# Square-root oxygen response of a fully depleted oxide grain

## Result

A spherical n-type oxide grain of radius $a$ has flat bands and exchanges electrons with adsorbed oxygen through

$$\mathrm{O_2(gas)}+2e^-\rightleftharpoons 2\,\mathrm{O^-(surface)} .$$

Its resistance $R$ at oxygen partial pressure $P$, divided by the resistance $R_0$ without oxygen at the same temperature, is

$$\boxed{\frac{R}{R_0}=1+\frac{3}{a}\sqrt{K P}}\qquad(1)$$

The equilibrium constant is defined by

$$K=\frac{\Gamma^2}{n^2P},\qquad(2)$$

where $n$ is the number of conduction electrons per volume and $\Gamma$ the number of $\mathrm{O^-}$ ions per surface area. $K$ has the dimension of an area divided by a pressure, so that

$$\ell=\sqrt{KP}$$

is a length. Equation (1) compares this length with $a/3$, the volume of the grain divided by its surface area.

"Fully depleted" means here that the loss of electrons extends through the whole grain and leaves no neutral core. The density $n$ is lowered uniformly and stays positive.

## Premises and conventions

The elementary charge is $q>0$, the electrostatic potential is $\phi$, and an electron has the potential energy $-q\phi$. The premises are:

1. **Grains.** All grains are spheres of the same radius. They touch at contacts of vanishing area and share one electrochemical potential of electrons. Densities are averages over many grains, and charge is treated as continuous. Charge fluctuations from grain to grain are left out of the model.
2. **Donors.** The donors are fully ionised, with a uniform density $N_d$ that does not depend on $P$. Holes and other charged defects are absent.
3. **Electrons.** The conduction electrons are non-degenerate.
4. **Surface.** $\mathrm{O^-}$ is the sole adsorbed species and the sole surface charge. It is dilute and spread evenly over the sphere.
5. **Gas.** Oxygen is an ideal gas in equilibrium with the surface.
6. **Flat bands.** The potential is uniform within the grain, and so is $n$.
7. **Resistance.** $R=C/n$, where $C$ contains the mobility and the geometry and does not depend on $P$.

Premise 6 is relaxed further below, where Poisson's equation gives limits on the effect of band bending.

## Proof

### Step 1: the equilibrium condition

Let $E_c$ be the conduction band edge at the surface and $N_c$ the effective density of states. For non-degenerate electrons the electrochemical potential is

$$\mu_e=E_c+k_BT\ln\frac{n}{N_c}.$$

For the ideal gas, with reference pressure $P^\circ$,

$$\mu_{\mathrm{O_2}}=\mu^\circ+k_BT\ln\frac{P}{P^\circ}.$$

For the dilute ions, with reference density $\Gamma^\circ$ and standard energy $E_O$,

$$\mu_{\mathrm{O^-}}=E_O+k_BT\ln\frac{\Gamma}{\Gamma^\circ}.$$

Equilibrium of the reaction requires

$$\mu_{\mathrm{O_2}}+2\mu_e=2\mu_{\mathrm{O^-}} .$$

Inserting the three expressions and collecting the logarithms gives

$$k_BT\ln\left[\frac{\Gamma^2}{n^2P}\,\frac{N_c^2P^\circ}{(\Gamma^\circ)^2}\right]=\mu^\circ+2E_c-2E_O .$$

Hence

$$\frac{\Gamma^2}{n^2P}=\frac{(\Gamma^\circ)^2}{N_c^2P^\circ}\exp\left(\frac{\mu^\circ+2E_c-2E_O}{k_BT}\right)=K .$$

Both $E_c$ and $E_O$ contain the same term $-q\phi$, taken at the surface, because the electron and the ion carry the same charge. The term cancels in $E_c-E_O$. At fixed temperature $K$ is therefore independent of the surface potential and of $P$. Since $\Gamma$ and $n$ are positive, the positive root applies:

$$\Gamma=n\sqrt{KP}=n\ell .\qquad(3)$$

### Step 2: charge conservation

Each ionised donor has supplied one electron. That electron is either in the conduction band or on an $\mathrm{O^-}$ ion. Counting both places for one grain gives

$$\frac{4\pi a^3}{3}\,n+4\pi a^2\,\Gamma=\frac{4\pi a^3}{3}\,N_d .$$

Division by the volume yields

$$n+\frac{3}{a}\Gamma=N_d .\qquad(4)$$

The factor 3 is the surface-to-volume ratio of the sphere multiplied by its radius.

### Step 3: the electron density

Substituting (3) into (4) gives

$$n\left(1+\frac{3\ell}{a}\right)=N_d,
\qquad
n=\frac{N_d}{1+3\ell/a}.\qquad(5)$$

The equation is linear in $n$, so this solution is unique.

### Step 4: the resistance ratio

Without oxygen $P=0$, so $\ell=0$ and (5) gives $n=N_d$. Premise 7 then gives $R_0=C/N_d$. With oxygen $R=C/n$, and therefore

$$\frac{R}{R_0}=\frac{N_d}{n}=1+\frac{3\ell}{a}=1+\frac{3}{a}\sqrt{KP},$$

which is (1). The donor density has cancelled. $\square$

## Consequences

**Straight-line form.** Plotted against $\sqrt P$, the ratio $R/R_0$ is a straight line with intercept 1 and slope

$$m=\frac{3\sqrt K}{a},\qquad K=\left(\frac{am}{3}\right)^2 .$$

For two radii with the same $K$, the quantities $R/R_0-1$ at equal pressure are in the inverse ratio of the radii.

**Logarithmic slope.** Since $R/R_0-1$ is proportional to $P^{1/2}$,

$$\frac{d\ln R}{d\ln P}
=\frac{1}{2}\,\frac{R/R_0-1}{R/R_0}
=\frac12\left(1-\frac{R_0}{R}\right).\qquad(6)$$

The slope tends to $1/2$ for $R/R_0\to\infty$ and to zero for $P\to0$.

**Share of trapped electrons.** From (4) and (5), the share of donor electrons held by oxygen is

$$\frac{3\Gamma}{aN_d}=1-\frac{n}{N_d}=1-\frac{R_0}{R}.$$

It is twice the logarithmic slope (6). Because this share is below 1, the ion density obeys $\Gamma<aN_d/3$ at every pressure.

## Limits on the effect of band bending

Premise 6 is now replaced by Poisson's equation with a uniform, isotropic permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The other premises on charge and equilibrium remain. The grain with its surface ions is neutral and spherically symmetric.

### Sign of the space charge

The local electron density follows the Boltzmann relation

$$n(r)=n_s\exp\left(\frac{q[\phi(r)-\phi(a)]}{k_BT}\right),\qquad n_s=n(a),$$

and the space charge density is $\rho=q(N_d-n)$.

Suppose that $n$ exceeded $N_d$ somewhere. Then the maximum of $n$, which is also the maximum of $\phi$, would lie at a point with $\rho<0$. There are two cases:

- At an interior maximum $\nabla^2\phi\le0$, whereas Poisson's equation gives $\nabla^2\phi=-\rho/\varepsilon>0$. This is a contradiction.
- At a maximum on the surface $\phi'(a)\ge0$, whereas neutrality and Gauss's law give $\phi'(a)=-q\Gamma/\varepsilon<0$. This is again a contradiction.

Hence $0<n\le N_d$ and $0\le\rho<qN_d$ throughout the grain.

### Size of the bending

Gauss's law for a sphere of radius $r$ gives the radial field

$$E(r)=\frac{1}{\varepsilon r^2}\int_0^r\rho(r')\,r'^2\,dr',
\qquad
0\le E(r)\le\frac{qN_d\,r}{3\varepsilon}.$$

Integration from $r$ to $a$ gives

$$0\le\phi(r)-\phi(a)\le\frac{qN_d}{6\varepsilon}(a^2-r^2).$$

With

$$\beta=\frac{q^2N_da^2}{6\varepsilon k_BT}\qquad(7)$$

the electron density therefore satisfies

$$n_s\le n(r)\le n_s\exp\left[\beta\left(1-\frac{r^2}{a^2}\right)\right].$$

Let $\langle n\rangle$ be the average over the volume of the grain. Averaging with $x=r/a$ gives

$$1\le\frac{\langle n\rangle}{n_s}\le J,\qquad
J=3\int_0^1x^2e^{\beta(1-x^2)}dx .$$

Integration by parts turns this into

$$J=\frac{3\sqrt\pi\,e^{\beta}\,\mathrm{erf}(\sqrt\beta)}{4\beta^{3/2}}-\frac{3}{2\beta}
=1+\frac{2}{5}\beta+O(\beta^2).\qquad(8)$$

### Limits on the response

By Step 1, the reaction involves the electron density at the surface, so $\Gamma=n_s\ell$. Charge conservation becomes

$$\langle n\rangle+\frac{3\ell}{a}n_s=N_d .$$

Once $n$ varies with $r$, the resistance depends on which density controls it. Two model readings are $R\propto1/\langle n\rangle$, for control by the mean density, and $R\propto1/n_s$, for control by the density at the surface. Without oxygen both densities equal $N_d$. Dividing the charge balance by $\langle n\rangle$ or by $n_s$ gives

$$\frac{N_d}{\langle n\rangle}=1+\frac{3\ell}{a}\frac{n_s}{\langle n\rangle},
\qquad
\frac{N_d}{n_s}=\frac{\langle n\rangle}{n_s}+\frac{3\ell}{a}.$$

The limits on $\langle n\rangle/n_s$ then lead to

$$1+\frac{3\ell}{aJ}\le\frac{N_d}{\langle n\rangle}\le1+\frac{3\ell}{a}\le\frac{N_d}{n_s}\le J+\frac{3\ell}{a}.\qquad(9)$$

The flat-band result lies between the two readings. For $\beta\to0$ at fixed $\ell/a$, $J\to1$ and all members of (9) coincide.

## Numerical illustration: SnO₂ grains

**Inputs.** The grains have a radius of 5 nm and are held at 350 °C, or 623.15 K, in oxygen at a partial pressure of 21000 Pa. The model uses an assumed equilibrium constant $K=$ 1 nm² Pa⁻¹ and an assumed donor density $N_d=$ 10¹⁸ cm⁻³. The resulting response belongs to this model and is not a measured property of SnO₂.

**Response.** The oxygen length is

$$\ell=\sqrt{KP}=\;$$ 145 nm,

and (1) gives

$$\frac{R}{R_0}=1+\frac{3\ell}{a}=\;$$ **87.9**.

The electron density falls from $N_d$ to $n=$ 1.14 × 10¹⁶ cm⁻³. The ion density is $\Gamma=n\ell=$ 1.65 × 10¹¹ cm⁻², and oxygen holds 98.9 % of the donor electrons. The logarithmic slope (6) is 0.494. At one quarter of the pressure, $\ell$ is halved and $R/R_0$ is 44.5.

Each curve of $R/R_0$ against $P$ bends from a plateau at 1 into a straight line of slope 1/2 on logarithmic axes, and the smaller the grain, the lower the pressure at which it leaves the plateau. The curves show (1) for radii of 2.5, 5 and 10 nm, with $K$ held at 1 nm² Pa⁻¹.

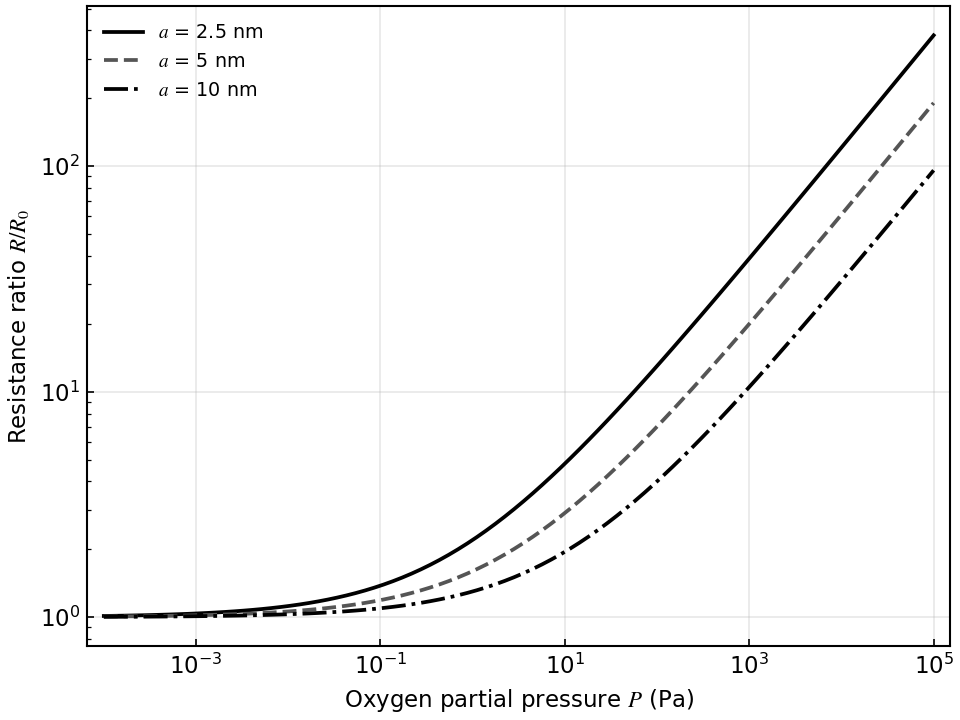

**Band bending.** The model grain is given an isotropic relative permittivity equal to the compiled static value for SnO₂ parallel to $c$, $\varepsilon_r=$ 9.58 (Wang 2024, temperature not stated). Equations (7) and (8) then give $\beta=$ 0.147 and $J=$ 1.061. According to (9), the response lies between 82.9 and 87.9 if the mean density controls the resistance, and between 87.9 and 88.0 if the surface density does. A grain contains 0.524 donors on average, so these values rest on the averaging and the continuous charge of premise 1.

**Dilution.** As a reference for the site density, the model assumes one adsorption site per (110) surface cell of the rutile lattice. The edges of this cell are $c_L$ and $\sqrt2\,a_L$, so its area is $\sqrt2\,a_Lc_L$. With the compiled room-temperature lattice constants $a_L=$ 4.73735 Å and $c_L=$ 3.1864 Å (Hiroi 2015), the area is 0.213 nm². The limit $\Gamma<aN_d/3$ then keeps the occupied fraction $\theta$ of sites below 3.56 × 10⁻⁴.

If each site holds at most one ion, the ideal lattice gas replaces $\Gamma/\Gamma^\circ$ in the chemical potential by $\theta/(1-\theta)$, with $\Gamma^\circ$ equal to the site density. Equation (3) becomes $\Gamma=n\ell(1-\theta)$, and the flat-band response becomes

$$\frac{R}{R_0}=1+\frac{3\ell}{a}(1-\theta).$$

The relative reduction of $R/R_0-1$ is $\theta$, and it is therefore also below 3.56 × 10⁻⁴ in this model.